# Where must a ring carry a silicon wafer so that its centre and rim are level?

**Question.** A silicon wafer of diameter 300 mm rests horizontally on a narrow metrology ring concentric with it, and it bends under its own weight. I want the centre and the rim at the same height. Which ring radius does that, and do I need a different ring when the wafer thickness changes? For Poisson's ratio I use 0.28.

---

**Answer.** Let $a$ be the wafer radius, $b$ the ring radius, $\nu$ Poisson's ratio and $x=(b/a)^2$. Centre and rim are level when

$$5-8x+4x\ln x+\frac{2(1-\nu)}{1+\nu}(1-2x)=0 .$$

For your wafer this gives $b/a=$ 0.677, or $b=$ 101.5 mm. Thickness and Young's modulus do not enter, so within the premises below the same ring serves for every thickness. Here is the derivation.

## Premises and conventions

1. The unloaded wafer is a flat circular disc of uniform thickness $h$ and density $\varrho$. Its elasticity is linear and isotropic, with Young's modulus $E$ and $-1<\nu\le 1/2$.
2. It obeys Kirchhoff's plate theory: slopes are small, normals to the mid-plane stay straight and normal to it, the vertical normal stress is left out of Hooke's law, and the mid-plane is not stretched.
3. The ring is level, rigid and frictionless. It touches the wafer along the circle $r=b$ and exerts a vertical force there, but no moment. Nothing else touches the wafer.
4. The load is the weight per area, $q=\varrho g h$.

The deflection $w(r)$ of the mid-plane counts positive **downward**, and so does the coordinate $z$, measured from the mid-plane. The slope is $\varphi=dw/dr$. A prime on a function of $r$ means $d/dr$. Load and support are both axisymmetric, so $w$ depends on $r$ alone.

## Step 1: moments from curvature

Since normals stay normal, a point at depth $z$ moves radially by $-z\varphi$. The radial and circumferential strains are therefore

$$\varepsilon_r=-z\varphi',\qquad \varepsilon_\theta=-z\,\frac{\varphi}{r}.$$

Hooke's law without vertical normal stress reads

$$\sigma_r=\frac{E}{1-\nu^2}(\varepsilon_r+\nu\varepsilon_\theta),\qquad
\sigma_\theta=\frac{E}{1-\nu^2}(\varepsilon_\theta+\nu\varepsilon_r).$$

Define the moments per length as $M_r=\int\sigma_r z\,dz$ and $M_\theta=\int\sigma_\theta z\,dz$, taken from $-h/2$ to $h/2$. Because $\int z^2dz=h^3/12$,

$$M_r=-D\left(\varphi'+\nu\frac{\varphi}{r}\right),\qquad
M_\theta=-D\left(\frac{\varphi}{r}+\nu\varphi'\right),\qquad
D=\frac{Eh^3}{12(1-\nu^2)} .$$

## Step 2: balance of moments

The weight has no radial component, so radial equilibrium of the stresses is

$$\frac{\partial\sigma_r}{\partial r}+\frac{\sigma_r-\sigma_\theta}{r}+\frac{\partial\tau_{rz}}{\partial z}=0 .$$

Multiply by $z$ and integrate through the thickness. In the last term, integration by parts leaves a boundary term that vanishes, because no shear traction acts on the two faces. With $Q=\int\tau_{rz}\,dz$ this gives

$$M_r'+\frac{M_r-M_\theta}{r}=Q .$$

Here $Q$ is the downward force per length that the material outside radius $r$ exerts on the material inside.

Now insert the moments from Step 1. The terms with $\nu$ cancel:

$$-D\left(\varphi''+\frac{\varphi'}{r}-\frac{\varphi}{r^2}\right)=Q
\quad\Longleftrightarrow\quad
D\,\frac{d}{dr}\left[\frac1r\frac{d(r\varphi)}{dr}\right]=-Q .$$

## Step 3: the shear force

The ring carries the whole weight, $\pi a^2q$. Cut out the disc of radius $r$ and balance its vertical forces.

For $r<b$ the disc contains no support:

$$2\pi rQ+\pi r^2q=0\quad\Rightarrow\quad Q=-\frac{qr}{2}.$$

For $r>b$ it contains the whole ring:

$$2\pi rQ+\pi r^2q-\pi a^2q=0\quad\Rightarrow\quad Q=\frac{q(a^2-r^2)}{2r}.$$

The second expression vanishes at $r=a$, as a free edge requires.

## Step 4: dimensionless form

Set

$$\rho=\frac ra,\qquad \beta=\frac ba,\qquad x=\beta^2,\qquad
\varphi=\frac{qa^3}{D}f(\rho),\qquad w=\frac{qa^4}{D}u(\rho),$$

so that $f=du/d\rho$. From here on, a prime on $f$ or on another function of $\rho$ means $d/d\rho$. Let

$$K=\frac1\rho(\rho f)'=f'+\frac f\rho .$$

Steps 2 and 3 then become

$$K'=\frac\rho2\quad(\rho<\beta),\qquad
K'=\frac\rho2-\frac1{2\rho}\quad(\rho>\beta).$$

Three conditions complete the problem:

- **Centre:** the slope vanishes and the curvature is finite.
- **Ring:** $f$ is continuous, since the wafer has no kink. $M_r$ is continuous, since the ring exerts no moment. Together these make $f'$, and hence $K$, continuous.
- **Rim:** the edge is free, so $M_r=0$, which means $f'(1)+\nu f(1)=0$.

## Step 5: integrate for the slope

One integration, with $K$ continuous at $\beta$, gives

$$K=\frac{\rho^2}{4}+C\quad(\rho\le\beta),\qquad
K=\frac{\rho^2}{4}+C-\frac12\ln\frac\rho\beta\quad(\rho\ge\beta),$$

with a single constant $C$. Since $(\rho f)'=\rho K$, a second integration from the centre yields

$$f=\frac{\rho^3}{16}+\frac{C\rho}{2}\quad(\rho\le\beta),\qquad
f=\frac{\rho^3}{16}+\frac{C\rho}{2}-G(\rho)\quad(\rho\ge\beta),$$

where

$$G(\rho)=\frac1{2\rho}\int_\beta^\rho s\ln\frac s\beta\,ds
=\frac\rho4\ln\frac\rho\beta-\frac{\rho^2-\beta^2}{8\rho}.$$

The integral was done by parts. Its lower limit makes $G(\beta)=0$, so $f$ is continuous at the ring.

## Step 6: fix the constant at the rim

Differentiation gives

$$G'(\rho)=\frac14\ln\frac\rho\beta+\frac18\left(1-\frac{\beta^2}{\rho^2}\right).$$

With $\ln(1/\beta)=-\tfrac12\ln x$, the values at the rim are

$$G(1)=-\frac{\ln x}{8}-\frac{1-x}{8},\qquad
G'(1)=-\frac{\ln x}{8}+\frac{1-x}{8}.$$

The free-edge condition becomes

$$\frac{3+\nu}{16}+\frac{(1+\nu)C}{2}+\frac{(1+\nu)\ln x}{8}-\frac{(1-\nu)(1-x)}{8}=0 .$$

Introduce the abbreviation

$$k=\frac{1-\nu}{1+\nu},\qquad\text{for which}\qquad \frac{3+\nu}{1+\nu}=2+k .$$

Divide the condition by $(1+\nu)/2$ and solve for $C$:

$$C=-\frac{2+k}{8}-\frac{\ln x}{4}+\frac{k(1-x)}{4}
=-\frac14-\frac{\ln x}{4}+\frac{k(1-2x)}{8}.$$

## Step 7: compare the rim with the centre

The height difference is the integral of the slope:

$$u(1)-u(0)=\int_0^1\left(\frac{\rho^3}{16}+\frac{C\rho}{2}\right)d\rho-\int_\beta^1G\,d\rho
=\frac1{64}+\frac C4-\int_\beta^1G\,d\rho .$$

The two parts of $G$ contribute

$$\int_\beta^1\frac\rho4\ln\frac\rho\beta\,d\rho=-\frac{\ln x}{16}-\frac{1-x}{16},\qquad
\int_\beta^1\frac{\rho^2-\beta^2}{8\rho}\,d\rho=\frac{1-x}{16}+\frac{x\ln x}{16}.$$

Subtracting the second from the first,

$$\int_\beta^1G\,d\rho=-\frac{(1+x)\ln x}{16}-\frac{1-x}{8}.$$

Insert this and $C$, then multiply by 64:

$$64\,[u(1)-u(0)]=1-4-4\ln x+2k(1-2x)+4(1+x)\ln x+8(1-x).$$

The bare logarithms cancel. In physical units the result is

$$\boxed{\,w(a)-w(0)=\frac{qa^4}{64D}\,F(x),\qquad
F(x)=5-8x+4x\ln x+2k(1-2x)\,}$$

A positive value means that the rim is lower than the centre. Level means $F(x)=0$, which is the condition stated at the top. Load and stiffness stand in the prefactor alone. Thickness, modulus, density and gravity therefore drop out of the ring radius, while $\nu$ stays.

**Check at the two ends.** For $x\to0$, $F\to5+2k>0$: a wafer carried near its centre has a drooping rim. For $x=1$, $F=-3-2k<0$: a wafer carried at its rim has a sagging centre. The second case can also be solved directly. With no outer region, the edge condition gives $C=-(3+\nu)/[8(1+\nu)]$, and

$$u(1)-u(0)=\frac1{64}+\frac C4=-\frac{5+\nu}{64(1+\nu)},$$

which equals $-(3+2k)/64$.

## Step 8: there is one such ring

The derivative is

$$\frac{dF}{dx}=-4\,(1+k-\ln x).$$

For $0<x\le1$ we have $\ln x\le0$, and $k>0$ for the stated range of $\nu$. So $F$ falls strictly from a positive to a negative value and has exactly one zero.

The zero lies below $x=1/2$, because $F(1/2)=1-2\ln2<0$. There $\partial F/\partial k=2(1-2x)$ is positive, so a larger $k$ moves the zero outward. Since $k$ decreases as $\nu$ grows, **a larger Poisson's ratio calls for a smaller ring**. Solving $F=0$ numerically for a wafer of diameter 300 mm gives:

| $\nu$ | $x$ | $b/a$ | $b$ (mm) |
|---|---|---|---|
| 0 | 0.465 | 0.682 | 102.2 |
| 0.28 | 0.458 | 0.677 | 101.5 |
| 0.3 | 0.458 | 0.676 | 101.5 |
| 1/2 | 0.453 | 0.673 | 101.0 |

## Your wafer in numbers

**The ring.** With $a=$ 150 mm and $\nu=$ 0.28, $k=$ 0.5625. The zero of $F$ is $x=$ 0.4580, so

$$b=a\sqrt x$$

is 101.5 mm, a ring diameter of 203.0 mm.

**How far the wafer sags.** Level centre and rim do not make the wafer flat. The centre lies below the ring contact by

$$w(0)-w(b)=-\frac{qa^4}{D}\int_0^\beta f\,d\rho
=\frac{qa^4}{64D}\,x\left[4-x+4\ln x-2k(1-2x)\right].$$

At the level ring, $F=0$ lets us replace $2k(1-2x)$ by $-5+8x-4x\ln x$:

$$w(0)-w(b)=w(a)-w(b)=\frac{qa^4}{64D}\,x\left[9(1-x)+4(1+x)\ln x\right].$$

This height does depend on thickness. At fixed material and radius, $q\propto h$ and $D\propto h^3$, so it scales as $1/h^2$.

To evaluate it I need a modulus. Silicon is cubic, and I model the wafer as an isotropic plate with the elastic response of silicon along a cube axis. Under uniaxial stress along that axis, the transverse stress vanishes: $C_{12}\varepsilon_1+(C_{11}+C_{12})\varepsilon_t=0$, where $\varepsilon_1$ is the axial and $\varepsilon_t$ the transverse strain. Hence

$$\nu_{100}=-\frac{\varepsilon_t}{\varepsilon_1}=\frac{C_{12}}{C_{11}+C_{12}},\qquad
E_{100}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated) give $\nu_{100}=$ 0.2785, within one percent of your 0.28, and $E_{100}=$ 130 GPa.

Take a thickness of 0.775 mm, $g=$ 9.81 m/s² and an assumed density of 2300 kg/m³. Then, with $\nu=$ 0.28 in $D$:

- load: $q=$ 17.5 Pa
- bending stiffness: $D=$ 5.47 N m
- deflection scale: $qa^4/D=$ 1.62 mm
- drop of centre and rim below the ring contact: 3.75 µm

In this model the drop is less than one hundredth of the wafer thickness.

**How accurately the ring must be sized.** Differentiating the boxed result with respect to $b$ at fixed $a$ gives

$$\frac{d}{db}\,[w(a)-w(0)]=-\frac{qa^4}{D}\,\frac{b}{8a^2}\,(1+k-\ln x).$$

To first order, a ring whose radius is 1 mm too large leaves the centre 2.14 µm lower than the rim. A ring too small by the same amount leaves the rim lower by that height.

Ring radius $b$ runs along the horizontal axis, and the curves give the height difference $w(a)-w(0)$ for three wafer thicknesses, with the diameter fixed at 300 mm, $\nu=$ 0.28, $E=$ 130 GPa and $\varrho=$ 2300 kg/m³. All three cross zero at the same radius, $b=$ 101.5 mm. The thinner the wafer, the more steeply its curve passes through that point.

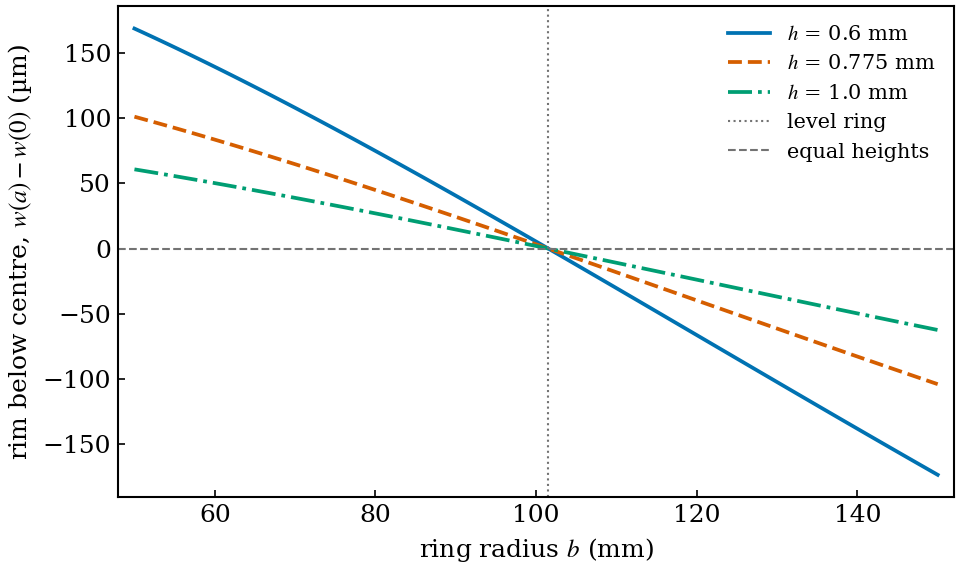

So for your wafer, use a ring of radius **101.5 mm**. A change of thickness alters the sag and the sensitivity to ring size, but not this radius.